# Undershoot and charge of a capacitively quenched avalanche

## Question

An InGaAs/InP single-photon avalanche diode (SPAD) has a total capacitance $C=$ 150 fF and is connected to a supply $V_s$ through an integrated resistor $R$. Reverse voltages are counted as positive. The excess voltage $V$ is the voltage on the capacitance minus the breakdown voltage $V_{br}$. Before the avalanche it has the value $V_{ex}=V_s-V_{br}=$ 2 V. The avalanche current $I$ is positive when it discharges the capacitance.

The model has three premises.

- **P1.** The current is a continuous variable. It starts at $t=0$ from a seed $I_0$ and obeys $dI/dt=bVI$, with the same constant $b>0$ above and below breakdown.
- **P2.** Series resistance and space-charge resistance are zero.
- **P3.** The capacitance is constant and is isolated during the pulse: the current through $R$ is left out, so that $C\,dV/dt=-I$.

The assumed parameters are $b=$ 10 $\mathrm{V^{-1}\,ns^{-1}}$, $I_0=$ 10 nA and $R=$ 500 kΩ. All numerical results are those of this model.

**(a)** Find the final excess voltage $V_f$, the charge $Q$ passed by the avalanche, the peak current $I_p$, the full width at half maximum $t_w$ of the current pulse and the time $t_p$ of its peak.

In each of the following parts, start again from the conditions of (a). Predict the effect of the change by reasoning, then calculate it.

**(b)** The supply is raised until $V_{ex}=$ 3 V.

**(c)** The diode is warmed by 5 K at fixed supply. The breakdown voltage rises with an assumed coefficient $\kappa=$ 0.1 V/K, while $b$, $C$ and $I_0$ stay fixed.

**(d)** The diameter of the junction is doubled, with the same layers and the same parasitic capacitance.

**(e)** The coefficient $b$ is halved.

**(f)** The seed is made 100 times larger.

**(g)** P2 is dropped: a resistance $R_s$ lowers the voltage that drives the avalanche to $V-R_sI$.

**(h)** P3 is relaxed to include the current through $R$, and $R$ is lowered to an assumed 50 kΩ.

## Solution

### (a) The reference pulse

The equations of motion are

$$\frac{dI}{dt}=bVI,\qquad C\frac{dV}{dt}=-I. \tag{1}$$

Since $I>0$, the voltage falls monotonically and can serve as the independent variable. Dividing the first equation by the second gives $dI/dV=-bCV$. The quantity

$$K=I+\tfrac12 bCV^2 \tag{2}$$

is therefore constant during the pulse. Define the current scale $\hat I=\tfrac12 bCV_{ex}^2$ and the relative seed $\delta=I_0/\hat I$. The initial state fixes $K=\hat I(1+\delta)$, so that

$$I=\tfrac12 bC\,(V_m^2-V^2),\qquad V_m=V_{ex}\sqrt{1+\delta}. \tag{3}$$

The current is a parabola in $V$, symmetric about breakdown. At $V=0$ the growth rate $bV$ vanishes, but the current is at its maximum and goes on discharging the capacitance. It dies out as $V$ approaches the other zero of the parabola. Hence

$$V_f=-V_m,\qquad Q=C\,(V_{ex}+V_m),\qquad I_p=\hat I+I_0. \tag{4}$$

For the time dependence, insert (3) into the second of equations (1). This gives $dV/dt=-\tfrac12 b\,(V_m^2-V^2)$, with the solution

$$V=-V_m\tanh s,\qquad I=\frac{I_p}{\cosh^2 s},\qquad s=\tfrac12 bV_m\,(t-t_p). \tag{5}$$

The current is half its peak value where $\cosh s=\sqrt2$, that is, at $s=\pm\ln(1+\sqrt2)$. The condition $V(0)=V_{ex}$ gives $\tanh(\tfrac12 bV_mt_p)=V_{ex}/V_m$. These two relations yield

$$t_w=\frac{4\ln(1+\sqrt2)}{bV_m},\qquad t_p=\frac{1}{bV_m}\ln\frac{(1+\sqrt{1+\delta})^2}{\delta}. \tag{6}$$

For a tiny seed, $\delta\ll1$, we have $V_m\to V_{ex}$, and the results become

$$\boxed{V_f=-V_{ex},\qquad Q=2CV_{ex},\qquad I_p=\tfrac12 bCV_{ex}^2} \tag{7}$$

$$t_w=\frac{4\ln(1+\sqrt2)}{bV_{ex}},\qquad t_p=\frac{L}{bV_{ex}},\qquad L=\ln\frac{2bCV_{ex}^2}{I_0}. \tag{8}$$

The voltage swings from $+V_{ex}$ to $-V_{ex}$. The charge is twice the amount $CV_{ex}$ that would bring the diode down to breakdown: one half flows while the current grows, the other while it decays.

Here $\delta=$ 3.33 × 10⁻⁶, so (7) and (8) apply. The diode ends 2 V below breakdown after passing $Q=$ 600 fC, or 3.74 × 10⁶ elementary charges. The peak current is 3 mA and the width is 176 ps. With $L=$ 14.0, the peak comes at $t_p=$ 700 ps.

Three rules follow from (7) and (8) and carry the reasoning in parts (b) to (f).

1. The final voltage is the mirror image of the initial voltage about breakdown, and the charge is $C$ times the swing.
2. The time scale is the initial growth time $1/(bV_{ex})$. The width is a fixed multiple of it, and the delay is $L$ times it.
3. The pulse shape is fixed, with $I_pt_w=Q\ln(1+\sqrt2)$. The height therefore scales as charge divided by width.

### (b) Higher excess voltage

**Reasoning.** The diode starts further above breakdown, so it ends further below. Raising the supply thus lowers the final voltage $V_{br}-V_{ex}$ on the diode. The charge grows in proportion to $V_{ex}$ and the width shrinks in inverse proportion. More charge passes in less time, and the peak current grows as the square. The delay is subject to two opposed effects: the current grows faster, but it has further to grow. The second effect enters through a logarithm, so the delay should fall.

**Calculation.** The excess voltage is multiplied by 1.50. By (7) the charge rises by this factor to 900 fC, and the peak current rises by the factor 2.25 to 6.75 mA. The width falls to 118 ps. For the delay, (8) gives

$$\frac{\partial\ln t_p}{\partial\ln V_{ex}}=-1+\frac2L,$$

which is negative for $L>2$. This condition holds here, and the delay falls from 700 ps to 494 ps.

### (c) Higher temperature at fixed supply

**Reasoning.** Under the stated assumptions, temperature acts through $V_{ex}=V_s-V_{br}$. A higher breakdown voltage means a smaller excess voltage, so every effect of (b) is reversed. The peak current, being quadratic in $V_{ex}$, loses a larger fraction than the charge. The starting voltage on the diode is unchanged while the mirror point moves up, so the final voltage moves up twice as far as the breakdown voltage.

**Calculation.** A warming $\Delta T$ lowers the excess voltage by $\kappa\,\Delta T=$ 0.50 V, to 1.5 V. The final voltage on the diode is $V_{br}-V_{ex}=2V_{br}-V_s$ and rises by 1.0 V. The charge changes linearly:

$$\frac{dQ}{dT}=-2C\kappa .$$

It falls by 30 fC per kelvin, in all by 25 %, to 450 fC. The peak current falls by 43.8 %, to 1.69 mA. The pulse widens to 235 ps and its peak is delayed to 895 ps.

### (d) Doubled junction diameter

**Reasoning.** With the same layers, $b$ and $V_{br}$ are taken as unchanged, as is the seed. The change then acts through $C$. Neither the mirror rule nor the growth time contains $C$, so the undershoot and the width stay the same. Charge and peak current grow in proportion to $C$. The junction area is quadrupled, but the parasitic part of the capacitance is fixed, so the factor is less than four. The peak comes later, because the same seed must grow to a larger current at the same initial rate.

**Calculation.** Model the depleted region as a uniform InP slab of assumed diameter $d=$ 25 µm and assumed width $w=$ 2.0 µm. The static dielectric constant of InP is $\varepsilon_r=$ 12.34 (compiled value, Rakita 2019). The parallel-plate capacitance of the junction is

$$C_j=\frac{\varepsilon_r\varepsilon_0\,\pi d^2}{4w},$$

which gives 26.8 fF. The remaining 123 fF is the parasitic part. Doubling $d$ gives the new total $C'=C+3C_j=$ 230 fF, larger by the factor 1.54.

The charge becomes 922 fC and the peak current 4.61 mA. By (8) the delay grows by

$$\Delta t_p=\frac{\ln(C'/C)}{bV_{ex}},$$

which is 21.5 ps.

### (e) Halved growth coefficient

**Reasoning.** Written in the variables $bt$ and $I/b$, equations (1) no longer contain $b$. Changing $b$ therefore stretches the time axis and rescales the current, and in the limit of a tiny seed it leaves the voltage swing as it was. A slower avalanche reaches breakdown with a smaller current, but that current also decays more slowly, and the two effects cancel in the charge. We expect the same $V_f$ and $Q$, half the height and twice the width. The delay should grow by a factor a little below two, because the peak to be reached is lower.

**Calculation.** Equations (7) and (8) give $Q=$ 600 fC as before, $I_p=$ 1.50 mA and $t_w=$ 353 ps. The logarithm $L$ falls by $\ln2$, so the delay is multiplied by

$$2\left(1-\frac{\ln2}{L}\right),$$

which is 1.90. The new delay is 1330 ps.

### (f) Larger seed

**Reasoning.** Let the seed be $nI_0$. The constant $K$ increases by $(n-1)I_0$, so the peak, the undershoot and the charge all increase. The relative changes are of order $n\delta$, which is still much less than one. The delay responds more strongly. While $V$ is close to $V_{ex}$ the current grows as $\exp(bV_{ex}t)$, and the larger seed skips the time needed to grow by the factor $n$.

**Calculation.** The seed has dropped out of (7), so we return to (4). Expanding the square root gives

$$Q\simeq2CV_{ex}\left(1+\frac{\delta}{4}\right),\qquad \Delta Q\simeq\frac{(n-1)I_0}{bV_{ex}}.$$

With $n=$ 100, the charge grows by 0.050 fC, a fraction 8.2 × 10⁻⁵ of its value. The peak current grows by $(n-1)I_0$, a fraction 3.3 × 10⁻⁴. By (8) the delay changes by

$$\Delta t_p=-\frac{\ln n}{bV_{ex}},$$

so the peak arrives 230 ps earlier. This shift exceeds the width of the pulse, whereas charge and height change by less than one part in a thousand.

The table collects the results of (7) and (8) for parts (a) to (f).

| Case | $V_f$ (V) | $Q$ (fC) | $I_p$ (mA) | $t_w$ (ps) | $t_p$ (ps) |
|---|---|---|---|---|---|
| (a) reference | −2 | 600 | 3 | 176 | 700 |
| (b) higher supply | −3 | 900 | 6.75 | 118 | 494 |
| (c) warmer | −1.50 | 450 | 1.69 | 235 | 895 |
| (d) doubled diameter | −2 | 922 | 4.61 | 176 | 721 |
| (e) halved $b$ | −2 | 600 | 1.50 | 353 | 1330 |
| (f) larger seed | −2 | 600 | 3 | 176 | 470 |

### (g) Series or space-charge resistance

**Reasoning.** The growth law becomes $dI/dt=b\,(V-R_sI)\,I$, while $C\,dV/dt=-I$ still holds. Differentiating (2) now gives

$$\frac{dK}{dt}=-bR_sI^2<0.$$

The peak current cannot exceed $K$, and the final value of $K$ is $\tfrac12 bCV_f^2$. The peak, the depth of the undershoot and the charge must therefore all decrease. The size of the effect is set by the ratio of the discharge time $R_sC$ to the growth time,

$$\rho=bCV_{ex}R_s .$$

**Calculation.** Dividing the two equations of motion gives the linear equation $dI/dV=-bC\,(V-R_sI)$. Put $v=V/V_{ex}$ and take the limit of a tiny seed, so that $I=0$ at $v=1$. The solution is

$$I=\frac{V_{ex}}{\rho R_s}\left[1+\rho v-(1+\rho)\,e^{\rho(v-1)}\right]. \tag{9}$$

Its maximum lies at $v=1-\ln(1+\rho)/\rho$, where $V=R_sI$. Since $\hat I=\rho V_{ex}/(2R_s)$,

$$\frac{I_p}{\hat I}=\frac{2\,[\rho-\ln(1+\rho)]}{\rho^2}. \tag{10}$$

Write the final voltage as $V_f=-uV_{ex}$. Setting (9) to zero gives

$$(1-\rho u)\,e^{\rho u}=(1+\rho)\,e^{-\rho},\qquad Q=CV_{ex}(1+u). \tag{11}$$

The left side of the first equation decreases for $u>0$. It exceeds the right side at $u=0$ and lies below it at $u=1$, because $\tanh\rho<\rho$. There is thus one root between 0 and 1. In terms of the principal branch $W_0$ of the Lambert function, defined by $We^W=x$ and $W\ge-1$,

$$u=\frac{1+W_0\!\left(-(1+\rho)\,e^{-(1+\rho)}\right)}{\rho}.$$

For $\rho\ll1$, take the logarithm of (11) and expand to third order in $\rho$. This gives $u^2\simeq1-\tfrac23\rho\,(1+u^3)$. Together with the expansion of (10), the first-order results are

$$u\simeq1-\tfrac23\rho,\qquad Q\simeq2CV_{ex}\left(1-\tfrac13\rho\right),\qquad I_p\simeq\hat I\left(1-\tfrac23\rho\right).$$

For the opposite limit, note that the right side of (11) is positive, so $u<1/\rho$. As $\rho\to\infty$ the undershoot vanishes, the charge tends to $CV_{ex}$, and (10) gives $I_p\simeq V_{ex}/R_s$. Three assumed resistances show the passage between the limits.

| $R_s$ (Ω) | $\rho$ | $u$ | $Q$ (fC) | $I_p$ (mA) |
|---|---|---|---|---|
| 30 | 0.0900 | 0.943 | 583 | 2.83 |
| 300 | 0.900 | 0.620 | 486 | 1.91 |
| 3000 | 9 | 0.111 | 333 | 0.496 |

The undershoot is halved at $\rho=$ 1.43, which here means $R_s=$ 478 Ω. The doubled charge of (7) requires $\rho\ll1$, that is, a resistance well below $1/(bCV_{ex})=$ 333 Ω.

The charge, peak current and undershoot from (10) and (11), each divided by its value at $R_s=0$, are plotted against $R_s$ for $C=$ 150 fF, $V_{ex}=$ 2 V and $b=$ 10 $\mathrm{V^{-1}\,ns^{-1}}$. All three stay close to one for $\rho\ll1$ and fall most steeply on this logarithmic axis near $\rho=1$. At large resistance the peak current and the undershoot tend to zero, while the charge levels off at $CV_{ex}$, the amount that just brings the diode down to breakdown.

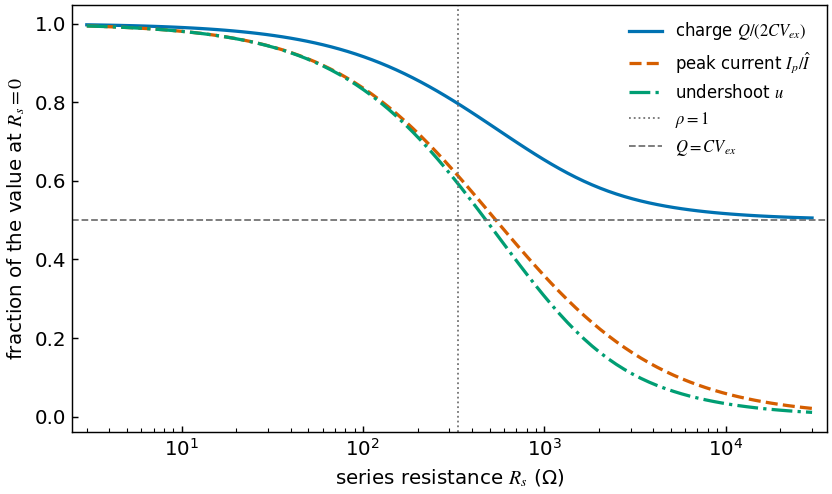

### (h) Smaller integrated resistor

**Reasoning.** With $R_s=0$ and the resistor included,

$$C\frac{dV}{dt}=-I+\frac{V_{ex}-V}{R},\qquad \frac{dK}{dt}=\frac{bV\,(V_{ex}-V)}{R}. \tag{12}$$

The resistor current opposes the discharge. While $V>0$ it increases $K$, so the peak current, which equals $K$ at $V=0$, is higher. While $V<0$ it decreases $K$. The factor $V_{ex}-V$ is larger in this second stage, so we expect a net loss and a shallower undershoot. A higher peak followed by a slower decay should pass more charge. The size of these effects is set by the ratio of the recharge time to the growth time,

$$\Lambda=bV_{ex}RC .$$

**Calculation of the pulse.** Take $\Lambda\gg1$ and a tiny seed, and work to first order in $1/\Lambda$. Inserting the unperturbed pulse (5) into (12) gives the change of $K$ up to the point $s$:

$$\Delta K=-\frac{2V_{ex}}{R}\int_{-\infty}^{s}\tanh s'\,(1+\tanh s')\,ds'=-\frac{2V_{ex}}{R}\left[\ln(1+e^{2s})-1-\tanh s\right].$$

At the peak, $s=0$, this equals $2(1-\ln2)V_{ex}/R$. Since $V_{ex}/R=2\hat I/\Lambda$,

$$I_p\simeq\hat I\left[1+\frac{4(1-\ln2)}{\Lambda}\right]. \tag{13}$$

The voltage has its minimum $-uV_{ex}$ when the avalanche current has fallen to the resistor current, which is $2V_{ex}/R$ to this order. In the tail of the pulse $I\simeq4\hat Ie^{-2s}$, so the minimum lies at $e^{2s}\simeq\Lambda$. There $\Delta K\simeq-(2V_{ex}/R)(\ln\Lambda-2)$. Equation (2) then reads $\hat I+\Delta K=2V_{ex}/R+\hat Iu^2$, whence

$$u\simeq1-\frac{2(\ln\Lambda-1)}{\Lambda}. \tag{14}$$

The avalanche charge has three parts. Up to the minimum, the capacitance supplies $CV_{ex}(1+u)$ and the resistor supplies $\int(V_{ex}-V)\,dt/R\simeq2\ln\Lambda/(bR)$. After the minimum, the current $2V_{ex}/R$ decays at the rate $bV_{ex}$ and carries a further $2/(bR)$. With $1/(bR)=CV_{ex}/\Lambda$ the logarithms cancel in the sum:

$$Q\simeq2CV_{ex}\left(1+\frac{2}{\Lambda}\right). \tag{15}$$

**Calculation of the recovery.** To leading order in $1/\Lambda$, the pulse is instantaneous on the scale $RC$ and leaves $V=-V_{ex}$. With $I$ dropped from (12) and the time $t'$ counted from the pulse,

$$V=V_{ex}\left(1-2e^{-t'/RC}\right).$$

The diode stays below breakdown for the time $t_0=RC\ln2$, which is independent of $V_{ex}$. By P1, the logarithm of the current changes during this time by

$$b\int_0^{t_0}V\,dt'=-(1-\ln2)\,\Lambda .$$

Take the avalanche as extinguished once its current is below $I_0$. This requires $(1-\ln2)\Lambda$ to exceed $\ln(\hat I/I_0)=$ 12.6. Equations (13) to (15) and the recovery formulas give the following values, with changes measured from the isolated pulse (7).

| Quantity | $R=$ 500 kΩ | $R=$ 50 kΩ |
|---|---|---|
| $\Lambda$ | 1500 | 150 |
| Rise of $I_p$ (%) | 0.0818 | 0.818 |
| Loss of undershoot (%) | 0.842 | 5.35 |
| Rise of $Q$ (%) | 0.133 | 1.33 |
| $t_0$ (ns) | 52.0 | 5.20 |
| $(1-\ln2)\Lambda$ | 460 | 46.0 |

At the reference resistance, peak, undershoot and charge each differ from (7) by less than one percent, which supports P3 for part (a). The smaller resistor shortens the time below breakdown in proportion to $R$, and among the three pulse quantities it changes the undershoot most. The extinction condition is met for both resistors.